# The $c\ln c$ law of an asymmetric salt, read backwards from data

## 1. Model and data

A salt dissociates fully into $\nu_+$ cations of valence $z_+>0$ and $\nu_-$ anions of valence $z_-<0$, with $\nu=\nu_++\nu_-$. At molar concentration $c$ the number density of formula units is $n=N_Ac$, and the ion densities are $\rho_i=\nu_i n$. The ions are classical hard spheres of a common diameter $a$ in a uniform solvent whose relative permittivity $\varepsilon_r$ does not depend on $c$. With $\beta=1/k_BT$ and the elementary charge $e_0$, the Coulomb energy of two ions at distance $r$ is $k_BT\,z_iz_jl_B/r$, where

$$l_B=\frac{\beta e_0^2}{4\pi\varepsilon_0\varepsilon_r}$$

is the Bjerrum length. The charge moments $S_k$, the inverse screening length $\kappa$ and a dimensionless variable $x$ are defined by

$$S_k=\sum_i\rho_iz_i^k=ns_k,\qquad \kappa^2=4\pi l_BS_2,\qquad x=\kappa l_B .$$

Neutrality means $S_1=0$. Let $A_{\rm ex}$ be the Helmholtz energy in excess of that of an ideal gas of the ions, and let $f=\beta A_{\rm ex}/V$. At fixed temperature and solvent chemical potential, the mean activity coefficient on the concentration scale and the osmotic coefficient $\phi=\beta\Pi/(\nu n)$, with $\Pi$ the osmotic pressure, are given by

$$\ln\gamma_\pm=\frac1\nu\frac{\partial f}{\partial n},\qquad \phi-1=\frac{1}{\nu n}\left(n\frac{\partial f}{\partial n}-f\right).\tag{1}$$

The values below were made for the exercise. They come from the expansion of $\ln\gamma_\pm$ through order $c$ that is derived in sections 2 and 3, evaluated for a model of CaCl₂ in water at 298 K and rounded to multiples of $\tau$ = 0.0001. The highest concentration is called $c_0$, and $u=\sqrt{c/c_0}$.

| $c$ (mM) | $u$ | $\ln\gamma_\pm$ |
|---|---|---|
| 0.800 | 1.0000 | -0.1103 |
| 0.400 | 0.7071 | -0.0776 |
| 0.200 | 0.5000 | -0.0548 |
| 0.100 | 0.3536 | -0.0388 |
| 0.050 | 0.2500 | -0.0275 |
| 0.025 | 0.1768 | -0.0195 |

**The problem.** Decide whether these values have the concentration dependence of a 2:1 salt. Then find $\varepsilon_r$ and $a$, each with its standard error.

## 2. Where the logarithm comes from

For a dilute, neutral mixture of charged hard spheres, Mayer's cluster expansion sums chains of Coulomb bonds into the screened bond

$$q_{ij}(r)=-z_iz_jl_B\,\frac{e^{-\kappa r}}{r}$$

and gives

$$f=-\frac{\kappa^3}{12\pi}-2\pi\sum_{i,j}\rho_i\rho_j\int_0^\infty r^2\left[\Theta(r-a)\,e^{q_{ij}}-1-q_{ij}-\frac{q_{ij}^2}{2}\right]dr+R .\tag{2}$$

Here $\Theta$ is the unit step. The first term is the Debye–Hückel sum of ring graphs, and the second is the renormalised pair cluster. The remainder $R$ holds the clusters of three or more ions, which in Mayer's expansion begin at order $n^{5/2}$, up to powers of $\ln n$. We drop $R$ throughout.

> **Predict.** Outside the core the bracket in (2) is $q^3/6+q^4/24+\dots$. If you set $\kappa=0$ in each term, which of the radial integrals diverges?

The term $q^k$ leads to $\int_a^\infty r^{2-k}dr$, which converges for $k\ge4$ and diverges logarithmically for $k=3$. Screening ends that divergence at $r\sim1/\kappa$, so the cubic term produces $\ln(\kappa a)$.

To find its coefficient, note that $q_{ij}^k$ contains the valences as $z_i^kz_j^k$, so the double sum over species factorises into $S_k^2$. With the exponential integrals $E_m(y)=\int_1^\infty e^{-ys}s^{-m}ds$, the radial integrals are

$$\int_a^\infty r^{2-k}e^{-k\kappa r}dr=a^{3-k}E_{k-2}(k\kappa a).$$

Inside the core the bracket is $-(1+q+q^2/2)$, and its linear term drops out because $S_1=0$. The two regions together give

$$f=-\frac{\kappa^3}{12\pi}+\frac{2\pi}{3}a^3S_0^2+\pi l_B^2S_2^2\,\frac{1-e^{-2\kappa a}}{2\kappa}-2\pi\sum_{k\ge3}\frac{(-l_B)^k}{k!}S_k^2\,a^{3-k}E_{k-2}(k\kappa a).\tag{3}$$

The term $k=3$ equals $+(\pi/3)\,l_B^3S_3^2E_1(3\kappa a)$. For small argument $E_1(y)=-\ln y-\gamma_E+O(y)$, where $\gamma_E$ is Euler's constant. For $k\ge4$ the function $E_{k-2}$ is bounded by its limit $E_{k-2}(0)=1/(k-3)$, and the factorials make the series converge absolutely, so the limit $\kappa\to0$ may be taken term by term. The fraction in the third term of (3) tends to $a$. Hence

$$\boxed{\frac{\beta A_{\rm ex}}{V}=-\frac{\kappa^3}{12\pi}-\frac{\pi}{3}\,l_B^3\Big(\sum_i\rho_iz_i^3\Big)^2\ln(\kappa a)+bn^2+o(n^2)}\tag{4}$$

with a coefficient $b$ that is independent of $n$:

$$b=\frac{2\pi}{3}a^3s_0^2+\pi l_B^2a\,s_2^2-\frac{\pi}{3}l_B^3s_3^2(\ln3+\gamma_E)-2\pi\sum_{k\ge4}\frac{(-l_B)^ks_k^2\,a^{3-k}}{k!\,(k-3)} .$$

> **Predict.** The diameter stands inside the logarithm of (4). Does the coefficient of $n^2\ln n$ depend on it? What is that coefficient for a 1:1 or a 2:2 salt?

Write $\ln(\kappa a)=\ln x+\ln(a/l_B)$. The second piece is independent of $n$ and joins the $n^2$ term, so the coefficient of $n^2\ln n$ contains no ion size. For a symmetric salt $z_-=-z_+$ and $\rho_-=\rho_+$, so $S_3=0$ and the logarithmic term vanishes.

## 3. Activity and osmotic coefficients

Neutrality fixes $\nu_\pm/\nu=|z_\mp|/(z_++|z_-|)$, and therefore

$$s_2=\nu|z_+z_-|,\qquad s_3=\nu|z_+z_-|\,(z_++z_-).$$

Insert (4) into (1), using $n=x^2/(4\pi l_B^3s_2)$ and $n\,\partial x/\partial n=x/2$. Through order $c$ the results are

$$\ln\gamma_\pm=-px-\lambda x^2\ln x+Bx^2,\tag{5}$$

$$\phi-1=-\frac p3x-\frac\lambda2x^2\ln x+\left(\frac B2-\frac\lambda8\right)x^2,\tag{6}$$

where

$$p=\frac{|z_+z_-|}{2},\qquad\lambda=\frac{|z_+z_-|(z_++z_-)^2}{6},\qquad B=-\lambda\left(\ln\frac{a}{l_B}+\frac14\right)+\frac{b}{2\pi\nu s_2l_B^3}.$$

The $\tfrac14$ comes from differentiating the logarithm. Since $x^2\propto c$, the middle terms of (5) and (6) are the $c\ln c$ terms. With $n_0=N_Ac_0$ as reference density, $\ln\gamma_\pm$ contains

$$-\frac{\pi}{3\nu}\,l_B^3s_3^2\,n\ln\frac{n}{n_0},$$

and $\phi$ contains half of this. A different reference density changes the term linear in $n$ and leaves this coefficient as it is.

For CaCl₂ the valences are $2$ and $-1$, so $\nu=3$ and $s_k=2^k+2(-1)^k$. This gives $s_2=s_3=6$, $p=1$, $\lambda=\tfrac13$ and $x^2=24\pi l_B^3n$. With $t=a/l_B$,

$$B(t)=t+\frac{t^3}{6}-\frac13\left(\ln3t+\gamma_E+\frac14\right)-\frac1{18}\sum_{k\ge4}\frac{(-1)^ks_k^2\,t^{3-k}}{k!\,(k-3)} .\tag{7}$$

> **Predict.** At given $l_B$ the diameter enters (5) through $B$. Can two different diameters give the same $B$? Differentiate (7) before reading on.

Differentiation cancels the factors $k-3$, and the terms in front of the sum supply the members $k=0,2,3$ of the same series; the member $k=1$ is zero. Because $s_k^2=4^k+4(-2)^k+4$, the series sums to exponentials:

$$B'(t)=\frac{t^2}{18}\sum_{k\ge0}\frac{s_k^2}{k!}\left(-\frac1t\right)^k=\frac{t^2}{18}\left(e^{-4/t}+4e^{2/t}+4e^{-1/t}\right).\tag{8}$$

The exponentials are the Boltzmann factors at contact of cation–cation, cation–anion and anion–anion pairs. The derivative is positive, and its integral diverges both as $t\to0$ and as $t\to\infty$. Thus $B$ takes every real value once, and a value of $B$ determines a single $t$.

## 4. A linear fit and its errors

Put $x=x_0u$, where $x_0$ is the value of $x$ at $c_0$. For any valence type, (5) becomes

$$\ln\gamma_\pm=-Pu-Lu^2\ln u+Qu^2,\tag{9}$$

$$P=px_0,\qquad L=\lambda x_0^2,\qquad Q=x_0^2\,(B-\lambda\ln x_0).$$

> **Predict.** Which combination of $P$, $L$ and $Q$ contains neither the permittivity nor the diameter?

The diameter is absent from $P$ and $L$, and $x_0$ cancels in

$$\Lambda=\frac{L}{P^2}=\frac{2\,(z_++z_-)^2}{3\,|z_+z_-|}.\tag{10}$$

This ratio is $0$ for a symmetric salt, $\tfrac19$ for a 3:2 salt, $\tfrac13$ for a 2:1 salt and $\tfrac89$ for a 3:1 salt. A fit with three free coefficients therefore tests the valence type before either parameter is known.

Collect the six readings in a column $\mathbf Y$ and the coefficients in $\boldsymbol\theta=(P,L,Q)^{\mathsf T}$. Let $X$ be the matrix with one row $(-u,\,-u^2\ln u,\,u^2)$ for each concentration. Then $\mathbf Y=X\boldsymbol\theta+\boldsymbol\eta$, where $\boldsymbol\eta$ holds the errors of the readings. We take temperature and concentrations as free of error, and we model the rounding errors as independent and uniform between $-\tau/2$ and $\tau/2$. Each then has mean zero and variance

$$\sigma^2=\frac1\tau\int_{-\tau/2}^{\tau/2}\eta^2\,d\eta=\frac{\tau^2}{12},$$

so that $\sigma$ = 2.9 × 10⁻⁵. Minimising $\chi^2=|\mathbf Y-X\boldsymbol\theta|^2/\sigma^2$ gives $\hat{\boldsymbol\theta}=W\mathbf Y$ with $W=(X^{\mathsf T}X)^{-1}X^{\mathsf T}$. Since $WX$ is the unit matrix, the error of the estimate and its covariance matrix are

$$\hat{\boldsymbol\theta}-\boldsymbol\theta=W\boldsymbol\eta,\qquad C=\sigma^2WW^{\mathsf T}=\sigma^2(X^{\mathsf T}X)^{-1}.\tag{11}$$

A function $F(\boldsymbol\theta)$ with gradient $\mathbf g$ changes by $\delta F=\mathbf g^{\mathsf T}\delta\boldsymbol\theta$ to first order. Squaring and averaging gives its variance,

$$\sigma_F^2=\mathbf g^{\mathsf T}C\,\mathbf g .\tag{12}$$

The next table lists the entries of $W$. Each coefficient is the sum of the readings multiplied by the weights in its column.

| $c$ (mM) | weight for $P$ | weight for $L$ | weight for $Q$ |
|---|---|---|---|
| 0.800 | -1.9349 | -4.6666 | -0.9541 |
| 0.400 | 4.8037 | 9.1515 | 4.8861 |
| 0.200 | 1.3673 | 4.2045 | 1.2876 |
| 0.100 | -2.6055 | -2.4064 | -2.6472 |
| 0.050 | -4.9074 | -6.5144 | -4.8876 |
| 0.025 | -5.6420 | -8.0743 | -5.5824 |

> **Predict.** Six readings, each with error $\sigma$, enter $\hat L$. Will its standard error be smaller or larger than $\sigma$?

It is larger. Let $\mathbf d$ be the part of the second column of $X$ that is orthogonal to the other two columns. The fit residual is orthogonal to all three columns, so multiplying $\mathbf Y$ by $\mathbf d^{\mathsf T}$ isolates $\hat L=\mathbf d^{\mathsf T}\mathbf Y/|\mathbf d|^2$, whence $\sigma_L=\sigma/|\mathbf d|$. The column has length 0.296, but after its projection on $u$ and $u^2$ is removed, a length $|\mathbf d|$ = 0.0650 remains. The error of a reading is thus amplified by a factor of 15.4.

The sums give

- $\hat P$ = 0.11180 ± 0.00028,
- $\hat L$ = 0.00413 ± 0.00044,
- $\hat Q$ = 0.00150 ± 0.00027.

The minimum of $\chi^2$ is 0.31; under the error model its mean is 3, the number of readings less the number of coefficients. The errors of $\hat P$ and $\hat L$ have the correlation coefficient $C_{PL}/(\sigma_P\sigma_L)$ = 0.969. Equation (12) includes this correlation, and with $\mathbf g=(-2L/P^3,\,1/P^2,\,0)^{\mathsf T}$ it yields

$\Lambda$ = 0.330 ± 0.034.

This lies within two standard errors of $\tfrac13$ and more than five from each of $0$, $\tfrac19$ and $\tfrac89$. Among these four types the data select 2:1. They cannot tell which ion is the divalent one, because (10) is unchanged when $z_+$ and $|z_-|$ are exchanged.

## 5. Imposing the law

For a 2:1 salt the coefficients obey $G\equiv L-P^2/3=0$, which leaves two free parameters.

> **Predict.** The limiting law fixes the coefficient of the logarithm without a new parameter. What does imposing it do to the error of $P$?

Write $\boldsymbol\theta=\hat{\boldsymbol\theta}+\boldsymbol\Delta$. Since the fit is linear, $\chi^2=\chi^2_{\min}+\boldsymbol\Delta^{\mathsf T}C^{-1}\boldsymbol\Delta$. To first order in $\boldsymbol\Delta$ the constraint reads $\hat G+\mathbf h^{\mathsf T}\boldsymbol\Delta=0$, with $\hat G=G(\hat{\boldsymbol\theta})$ and $\mathbf h=(-2\hat P/3,\,1,\,0)^{\mathsf T}$. A Lagrange multiplier makes $\boldsymbol\Delta$ proportional to $C\mathbf h$, and the constraint sets the factor:

$$\boldsymbol\theta^*=\hat{\boldsymbol\theta}-\frac{C\mathbf h}{\mathbf h^{\mathsf T}C\mathbf h}\,\hat G,\qquad C^*=C-\frac{C\mathbf h\,\mathbf h^{\mathsf T}C}{\mathbf h^{\mathsf T}C\mathbf h}.\tag{13}$$

The covariance $C^*$ follows because $G$ vanishes at the true coefficients, so that $\hat G=\mathbf h^{\mathsf T}\delta\hat{\boldsymbol\theta}$ to first order. Substituting this in the first formula expresses the error of $\boldsymbol\theta^*$ linearly through that of $\hat{\boldsymbol\theta}$, and averaging its outer product gives the second.

Every variance (12) is lowered by $(\mathbf g^{\mathsf T}C\mathbf h)^2/(\mathbf h^{\mathsf T}C\mathbf h)$, which cannot be negative. For the present data,

- $P^*$ = 0.11182 ± 0.00007,
- $Q^*$ = 0.00152 ± 0.00009,

with a correlation coefficient of 0.956. The standard error of $P$ has fallen by a factor of 3.9.

## 6. Permittivity and diameter

From here on $P$ and $Q$ mean the constrained values. For CaCl₂ we have $P=x_0$, so the relations under (9) invert to

$$l_B=\left(\frac{P^2}{24\pi n_0}\right)^{1/3},\qquad\varepsilon_r=\frac{\beta e_0^2}{4\pi\varepsilon_0l_B},\qquad B=\frac{Q}{P^2}+\frac13\ln P .\tag{14}$$

Solving (7) for $t$ then gives $a=tl_B$.

> **Predict.** Which will have the smaller relative error, $\varepsilon_r$ or $a$? Look at the power of $P$ that divides the error of each coefficient.

Differentiating (14) gives

$$\frac{\delta l_B}{l_B}=-\frac{\delta\varepsilon_r}{\varepsilon_r}=\frac23\frac{\delta P}{P},\qquad\delta B=\frac{\delta Q}{P^2}+\left(\frac1{3P}-\frac{2Q}{P^3}\right)\delta P .$$

With $\delta t=\delta B/B'(t)$ and $\delta a=l_B\,\delta t+t\,\delta l_B$,

$$\frac{\delta a}{l_B}=\left[\frac{2t}{3P}+\frac1{B'}\left(\frac1{3P}-\frac{2Q}{P^3}\right)\right]\delta P+\frac{\delta Q}{P^2B'} .$$

The error of the permittivity carries $1/P$, while that of the diameter contains $\delta Q/P^2$, and $P<1$. The coefficients of $\delta P$ and $\delta Q$ are the gradients to be used in (12), now with $C^*$. The root of (7) is $t$ = 0.7103, where (8) gives $B'$ = 1.90.

| Quantity | Inferred value | Standard error |
|---|---|---|
| $l_B$ (nm) | 0.7008 | 0.0003 |
| $\varepsilon_r$ | 80.01 | 0.03 |
| $B$ | -0.6087 | 0.0069 |
| $a$ (nm) | 0.4978 | 0.0027 |

The permittivity has the smaller relative error, 0.042 % against 0.55 % for the diameter. At $c_0$ the three terms of (5) are, in order, -0.1118, 0.0091 and -0.0076.

The osmotic coefficient follows without further data. At $c_0$, equation (6) reads $\phi=1-P/3-L/8+Q/2$, which is linear in the coefficients. Using $\boldsymbol\theta^*$ and $C^*$ gives $\phi$ = 0.96296 ± 0.00002.

The readings were generated with the assumed model parameters $\varepsilon_r$ = 80 and $a$ = 0.5 nm. Both inferred values lie within two standard errors of these. They are parameters of the model, and no property of real water or real ions follows from them.

## 7. Errors common to all readings

> **Predict.** Suppose all six concentrations are wrong by the same factor. Which of $\Lambda$, $\varepsilon_r$ and $a$ change?

The ratios $u$ are unaffected, and with them $P$, $L$, $Q$, $\Lambda$, $B$ and $t$. The factor enters through $n_0$ in (14). To first order, an error $\delta c/c$ in the stated concentrations therefore gives

$$\frac{\delta a}{a}=\frac{\delta l_B}{l_B}=-\frac13\frac{\delta c}{c},\qquad\frac{\delta\varepsilon_r}{\varepsilon_r}=+\frac13\frac{\delta c}{c},$$

and the test of the valence type is untouched.

A term that is present in the readings but absent from (9) acts as an error $\boldsymbol\eta$ that does not average out. The first relation in (11) holds for any $\boldsymbol\eta$, so it carries such a term into the coefficients too. One such term is the part of the pair cluster that was discarded between (3) and (4). Applying (1) to (3), with $dE_m/dy=-E_{m-1}$, gives for CaCl₂

$$\begin{aligned}\ln\gamma_\pm^{\rm pair}={}&-x+\frac{t^3x^2}{6}+\frac{3x}{8}\left(1-e^{-2xt}\right)+\frac{tx^2}{4}e^{-2xt}\\&-\frac{x^2}{18}\sum_{k\ge3}\frac{(-1)^ks_k^2\,t^{3-k}}{k!}\left[E_{k-2}(kxt)-\frac{kxt}{4}E_{k-3}(kxt)\right].\end{aligned}\tag{15}$$

With the assumed parameters, (15) minus (5) equals 0.0070 at $c_0$.

> **Predict.** Make six unrounded readings from (15) and fit them with (9). Is $\Lambda$ still $\tfrac13$? What happens when all six concentrations are lowered by a common factor?

The matrix $W$ depends on the ratios of the concentrations and so stays the same. The difference between (15) and (5) is $o(x_0^2)$, while $L$ is proportional to $x_0^2$. The shift of $\Lambda$ therefore tends to zero with $x_0$. The fits give:

| Highest concentration | Fitted $\Lambda$ |
|---|---|
| $c_0$ | 0.041 |
| $10^{-2}c_0$ | 0.219 |
| $10^{-4}c_0$ | 0.311 |
| $10^{-6}c_0$ | 0.330 |

The ratio (10) is recovered in the limit $c\to0$. At the concentrations of the exercise, the higher terms of the pair cluster shift $\Lambda$ by more than the standard error found in section 4. 

The $c\ln c$ law appears as the straight line $B-\tfrac13\ln x$ when $(\ln\gamma_\pm+x)/x^2$ is plotted against $c$ on a logarithmic axis, here for CaCl₂ at 298 K with the assumed $\varepsilon_r$ = 80 and $a$ = 0.5 nm. The six readings, which were made from (5), follow this line. The full pair cluster (15) approaches it at high dilution but flattens over the range of the readings, which is why its fit at $c_0$ gives only $\Lambda$ = 0.041.

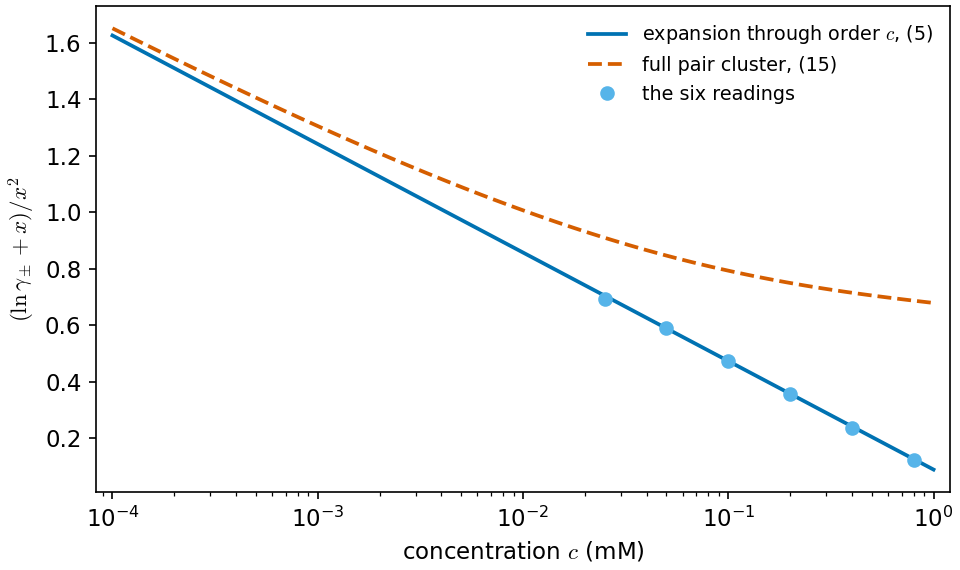

The standard errors of sections 4 to 6 hold under the premises used there: hard spheres of one diameter in a solvent of fixed permittivity, readings that follow (5) apart from independent rounding errors, temperature and concentrations free of error, and propagation to first order.